Dear colleague,

The smallest mirror tilt that your optical lever can resolve against photon shot noise has the one-sided amplitude density

$$A_\theta=\frac{\lambda}{4\sqrt{\pi}\,w_0}\sqrt{\frac{h\nu}{\eta P}} ,$$

for a Gaussian beam with its waist on the mirror and a centred split detector in the far field. Below I derive it from the tilted wavefront and the counting statistics, with the correction for a finite path to the detector.

## Conventions and premises

The wavelength is $\lambda$, the frequency $\nu=c/\lambda$, and the wavenumber $k=2\pi/\lambda$. Waves carry the factor $e^{i(kz-2\pi\nu t)}$, with $z$ along the direction of travel. Beam radii are measured where the intensity has dropped to $e^{-2}$ of its value on the axis. The angle $\theta$ is the mechanical rotation of the mirror, in radians. A one-sided spectral density $S(f)$ is defined for $f>0$, and its integral over those frequencies is the variance. The amplitude density is $\sqrt{S}$.

The premises are these.

1. The beam meets the mirror at normal incidence, with its waist of radius $w_0$ on the surface. The mirror is flat, reflects uniformly, and extends over the whole beam.
2. All angles are small. The wave propagates paraxially, and the phase imposed by the mirror is kept to first order in $\theta$.
3. The reflected beam travels freely over a distance $L$ to the detector. Separating it from the incoming beam leaves its transverse profile unchanged. $P$ is the power that arrives at the detector, so every loss before that point is already contained in $P$.
4. The detector has two halves that meet without a gap on the line $X=0$, where the untilted beam is centred. Together they catch the whole spot. Each photon produces a count with probability $\eta$, the same everywhere.
5. The light is in a coherent state of constant power, so photon arrivals form a Poisson process. The electronics add no noise.
6. The tilt changes slowly enough for the light on its way to the detector to correspond to one value of $\theta$. I calculate the noise of the readout, with $\theta$ itself a prescribed quantity.

## From tilt to a displaced spot

Let the mirror turn about the $y$ axis, so that its surface recedes from the incoming beam by $\theta x$. Light that strikes at $x$ travels this extra distance twice and acquires the phase $2k\theta x$. Moving the axis of rotation to $x=x_0$ changes the phase to $2k\theta(x-x_0)$. The difference is constant across the beam and drops out of every intensity.

Just after reflection the field is therefore proportional to

$$e^{-(x^2+y^2)/w_0^2}\,e^{2ik\theta x}.$$

The paraxial propagator is a product of an $x$ factor and a $y$ factor, and so is this field. The $y$ factor does not contain $\theta$, and integrating its intensity over the detector gives a constant. What remains is

$$u(X)\propto\int_{-\infty}^{\infty}\exp\!\left[-\frac{x^2}{w_0^2}+2ik\theta x+\frac{ik}{2L}(X-x)^2\right]dx .$$

Expand the square. The term in $X^2$ is a pure phase outside the integral, and the rest has the form $\int e^{-ax^2+ibx}dx$ with

$$a=\frac{1}{w_0^2}-\frac{ik}{2L},\qquad b=k\left(2\theta-\frac{X}{L}\right).$$

Since $\operatorname{Re}a>0$, the integral equals $\sqrt{\pi/a}\;e^{-b^2/4a}$. With $b$ real, its squared modulus gives

$$|u(X)|^2\propto\exp\!\left[-\frac{b^2}{2}\operatorname{Re}\frac1a\right],\qquad
\operatorname{Re}\frac1a=\frac{w_0^{-2}}{w_0^{-4}+k^2/4L^2}.$$

Now insert $b^2=(k^2/L^2)(X-2\theta L)^2$ and write the exponent as $-2(X-2\theta L)^2/w^2$. Comparing the coefficients gives

$$w^2=\frac{4L^2}{k^2\operatorname{Re}(1/a)}=w_0^2+\left(\frac{\lambda L}{\pi w_0}\right)^2 .$$

The spot is thus a Gaussian of radius $w$, displaced by $d=2\theta L$. The factor 2 is the doubling of the angle on reflection. With the Rayleigh length $z_R=\pi w_0^2/\lambda$, the radius is

$$w=\frac{\lambda L}{\pi w_0}\sqrt{1+\frac{z_R^2}{L^2}} .$$

The far field is the limit $z_R/L\to0$. In that limit the displacement and the radius both grow in proportion to $L$, so their ratio no longer depends on $L$.

## From the displaced spot to the difference signal

Normalised to unit area, the profile across the split is

$$\rho(X)=\sqrt{\frac{2}{\pi}}\,\frac1w\,e^{-2(X-d)^2/w^2}.$$

A detected photon falls on the right half, $X>0$, with probability $p_+$. Substituting $t=\sqrt2\,(X-d)/w$ gives

$$p_+=\frac{1}{\sqrt\pi}\int_{-\sqrt2 d/w}^{\infty}e^{-t^2}dt=\frac12\left[1+\operatorname{erf}\!\left(\frac{\sqrt2\,d}{w}\right)\right].$$

Since $p_-=1-p_+$, the normalised difference signal is

$$p_+-p_-=\operatorname{erf}(u),\qquad u=\frac{2\sqrt2\,L\,\theta}{w}.$$

For small $u$ this is linear in the tilt, $p_+-p_-\simeq g\theta$. The slope follows from $\operatorname{erf}'(0)=2/\sqrt\pi$:

$$g=\frac{4\sqrt2\,L}{\sqrt\pi\,w}\;\longrightarrow\;\frac{4\sqrt{2\pi}\,w_0}{\lambda}\qquad(z_R/L\to0).$$

The linear range follows from $1-t^2\le e^{-t^2}\le1$. Integrating from 0 to $u>0$ and multiplying by $2/\sqrt\pi$ gives

$$\frac{2u}{\sqrt\pi}\left(1-\frac{u^2}{3}\right)\le\operatorname{erf}(u)\le\frac{2u}{\sqrt\pi}.$$

The linear law therefore overstates the signal by at most the fraction $u^2/3$ of the linear value. The same bound holds for negative $u$, because both functions are odd.

## The noise of the difference

Photons arrive at the rate $P/h\nu$. Keeping each one independently with probability $\eta$ turns a Poisson process into another Poisson process, with the rate

$$R=\frac{\eta P}{h\nu}.$$

Assigning each count independently to the right or left half splits it into two independent Poisson processes, with rates $Rp_+$ and $Rp_-$. Let $N_\pm$ be the counts in a time $\tau$. The variance of a Poisson variable equals its mean, and the variances of independent variables add even when the variables are subtracted. Hence

$$\langle N_+-N_-\rangle=R\tau(p_+-p_-),\qquad
\operatorname{Var}(N_+-N_-)=R\tau(p_++p_-)=R\tau .$$

The signal is a difference, but its noise is set by the total count.

To obtain the spectrum, divide time into bins of length $\Delta t$ and let $D$ be the difference count in a bin divided by $\Delta t$. Different bins are independent, and each has $\operatorname{Var}D=R/\Delta t$. As $\Delta t\to0$ the autocovariance of $D$ becomes $R\,\delta(t-t')$. Its one-sided spectral density is

$$S_D=2\int_{-\infty}^{\infty}R\,\delta(s)\,e^{-2\pi i f s}\,ds=2R .$$

Multiplying $D$ by the elementary charge $e$ gives the difference current, whose density is $2e^2R=2eI$, where $I=eR$ is the total photocurrent.

A low-pass filter with response $e^{-t/T}/T$ for $t>0$ checks the factor 2. In the time domain, the delta-shaped covariance gives the output variance

$$R\int_0^\infty\frac{e^{-2t/T}}{T^2}\,dt=\frac{R}{2T}.$$

In the frequency domain, the squared filter gain is $1/[1+(2\pi fT)^2]$, and

$$\int_0^\infty\frac{2R}{1+(2\pi fT)^2}\,df=\frac{R}{2T}.$$

The two agree, as the one-sided convention demands.

## The angular limit

In the linear range the tilt is estimated by $\hat\theta=D/(Rg)$. Its mean is $\theta$, and its noise density is $S_\theta=2R/(Rg)^2$. Therefore

$$A_\theta=\sqrt{S_\theta}=\frac1g\sqrt{\frac2R}=\frac{\sqrt\pi\,w}{4L\sqrt R}.$$

Inserting $w$ and $R$ yields the result for a finite path,

$$A_\theta=\frac{\lambda}{4\sqrt\pi\,w_0}\sqrt{\frac{h\nu}{\eta P}}\;\sqrt{1+\frac{z_R^2}{L^2}} .$$

For $z_R/L\to0$ the last factor tends to 1, which leaves the formula at the head of this letter.

Three consequences follow.

**Wavelength.** Since $h\nu=hc/\lambda$, the far-field limit can be written

$$A_\theta=\frac{1}{4w_0}\sqrt{\frac{hc\lambda}{\pi\eta P}} .$$

At fixed power, efficiency and waist it grows as $\sqrt\lambda$. The wider diffraction angle contributes a factor $\lambda$, and the larger number of photons per joule takes back a factor $\sqrt\lambda$.

**Waist at fixed distance.** For given $L$ and $R$, the density is proportional to $w$. The sum $w_0^2+(\lambda L/\pi w_0)^2$ has its minimum where its two terms are equal, at $w_0^2=\lambda L/\pi$, which means $z_R=L$. Below this waist a wider beam improves the angular resolution. Above it, a wider beam makes the resolution worse, because the spot on the detector grows while its displacement stays at $2\theta L$.

**Averaging.** Counting for a time $\tau$ gives an estimate of $\theta$ with standard deviation

$$\sigma_\theta=\frac{\sqrt{R\tau}}{R\tau g}=\frac{1}{g\sqrt{R\tau}}=\frac{A_\theta}{\sqrt{2\tau}} .$$

## What the split costs

Suppose that the detector recorded the position $X_j$ of every count and gave it a weight $q(X_j)$. The split detector is the case $q=\operatorname{sgn}X$. Let angle brackets now denote averages over the centred profile $\rho_0$.

Counts in separate narrow strips of the detector are independent Poisson variables. Adding their variances with weights $q^2$ gives the noise density $2R\langle q^2\rangle$. A displacement $d$ changes the profile at the rate

$$\left.\frac{\partial\rho}{\partial d}\right|_{d=0}=\frac{4X}{w^2}\,\rho_0 .$$

With $d=2\theta L$, the signal therefore has the slope $(8LR/w^2)\langle qX\rangle$ in $\theta$. For a weight with $\langle qX\rangle\ne0$, dividing the noise density by the squared slope gives

$$S_\theta=\frac{w^4}{32RL^2}\,\frac{\langle q^2\rangle}{\langle qX\rangle^2}.$$

The Cauchy–Schwarz inequality states $\langle qX\rangle^2\le\langle q^2\rangle\langle X^2\rangle$, with equality for $q\propto X$. The best weight is thus the position itself, a centroid readout. With $\langle X^2\rangle=w^2/4$ it reaches

$$S_{\theta,\min}=\frac{w^2}{8RL^2}.$$

For the split detector $\langle q^2\rangle=1$ and $\langle|X|\rangle=w/\sqrt{2\pi}$, so $S_\theta=\pi w^2/(16RL^2)$. This is the square of the density found above. The ratio of the two spectral densities is $\pi/2$, and the split detector's amplitude density exceeds that of the centroid readout by the factor $\sqrt{\pi/2}=$ 1.25.

## Your silicon micromirror at the diode laser wavelength

Take $\lambda=$ 850 nm, a waist radius of 50 µm on the silicon micromirror, a path of 100 mm to the split detector, and 1 mW arriving there. I assume a quantum efficiency $\eta=$ 0.8. The mirror enters through its flat shape and through the power it returns, so the formula needs no further material constant of silicon.

The photon energy is 1.46 eV, and the count rate is $R=$ 3.42 × 10¹⁵ s⁻¹. The Rayleigh length is 9.24 mm, and the spot radius on the detector is 543 µm. The far-field formula gives

$A_\theta=$ 41.0 prad/√Hz.

The finite path multiplies this by 1.0043, so the predicted limit is **41.2 prad/√Hz**. Averaging for 1 ms leaves a standard deviation of 0.920 nrad.

To keep the error of the linear law within 1 % of the linear value, the bound $u^2/3$ with the far-field spot radius permits tilts up to 331 µrad on either side of centre. The actual spot is wider than its far-field value, which makes $u$ smaller at the same tilt, so the bound still holds.

At this distance the waist that minimises the shot-noise density is $\sqrt{\lambda L/\pi}=$ 164 µm. Yours is smaller, so within the model, widening the beam towards that value at constant detected power lowers the limit further, provided that the mirror still extends over the whole beam.

The amplitude density $A_\theta$ is plotted against the waist radius $w_0$, for the finite path and in the far-field limit, with $\lambda=$ 850 nm, $L=$ 100 mm, $P=$ 1 mW and $\eta=$ 0.8 held fixed. The two curves nearly coincide at your waist of 50 µm. Towards wider beams the far-field formula keeps falling, whereas the finite-path result passes through its minimum at 164 µm and rises again.

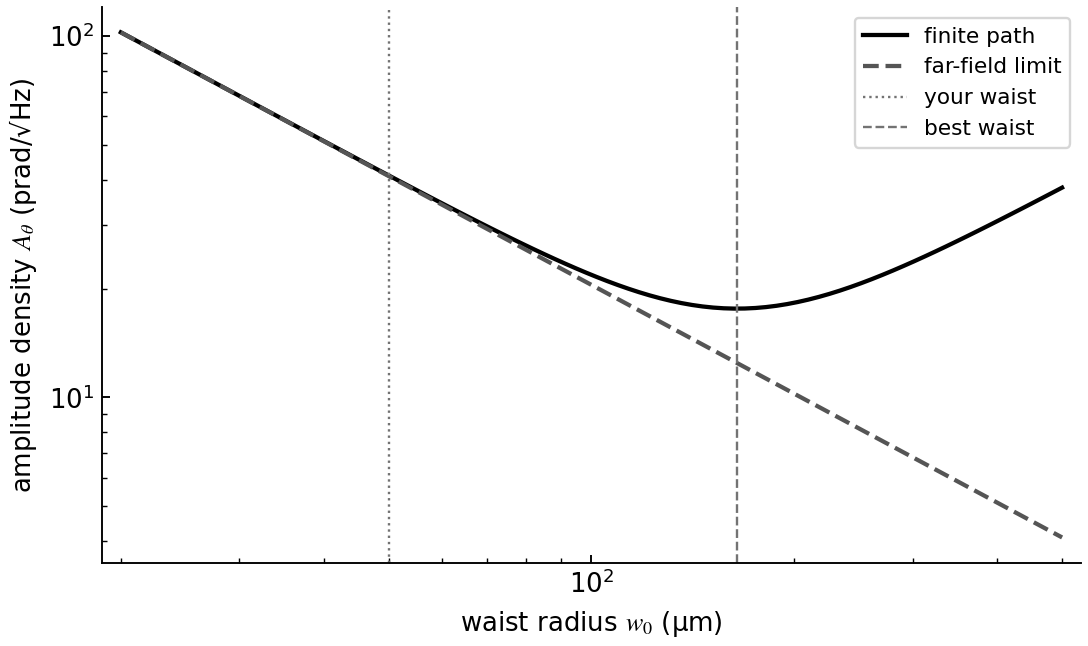

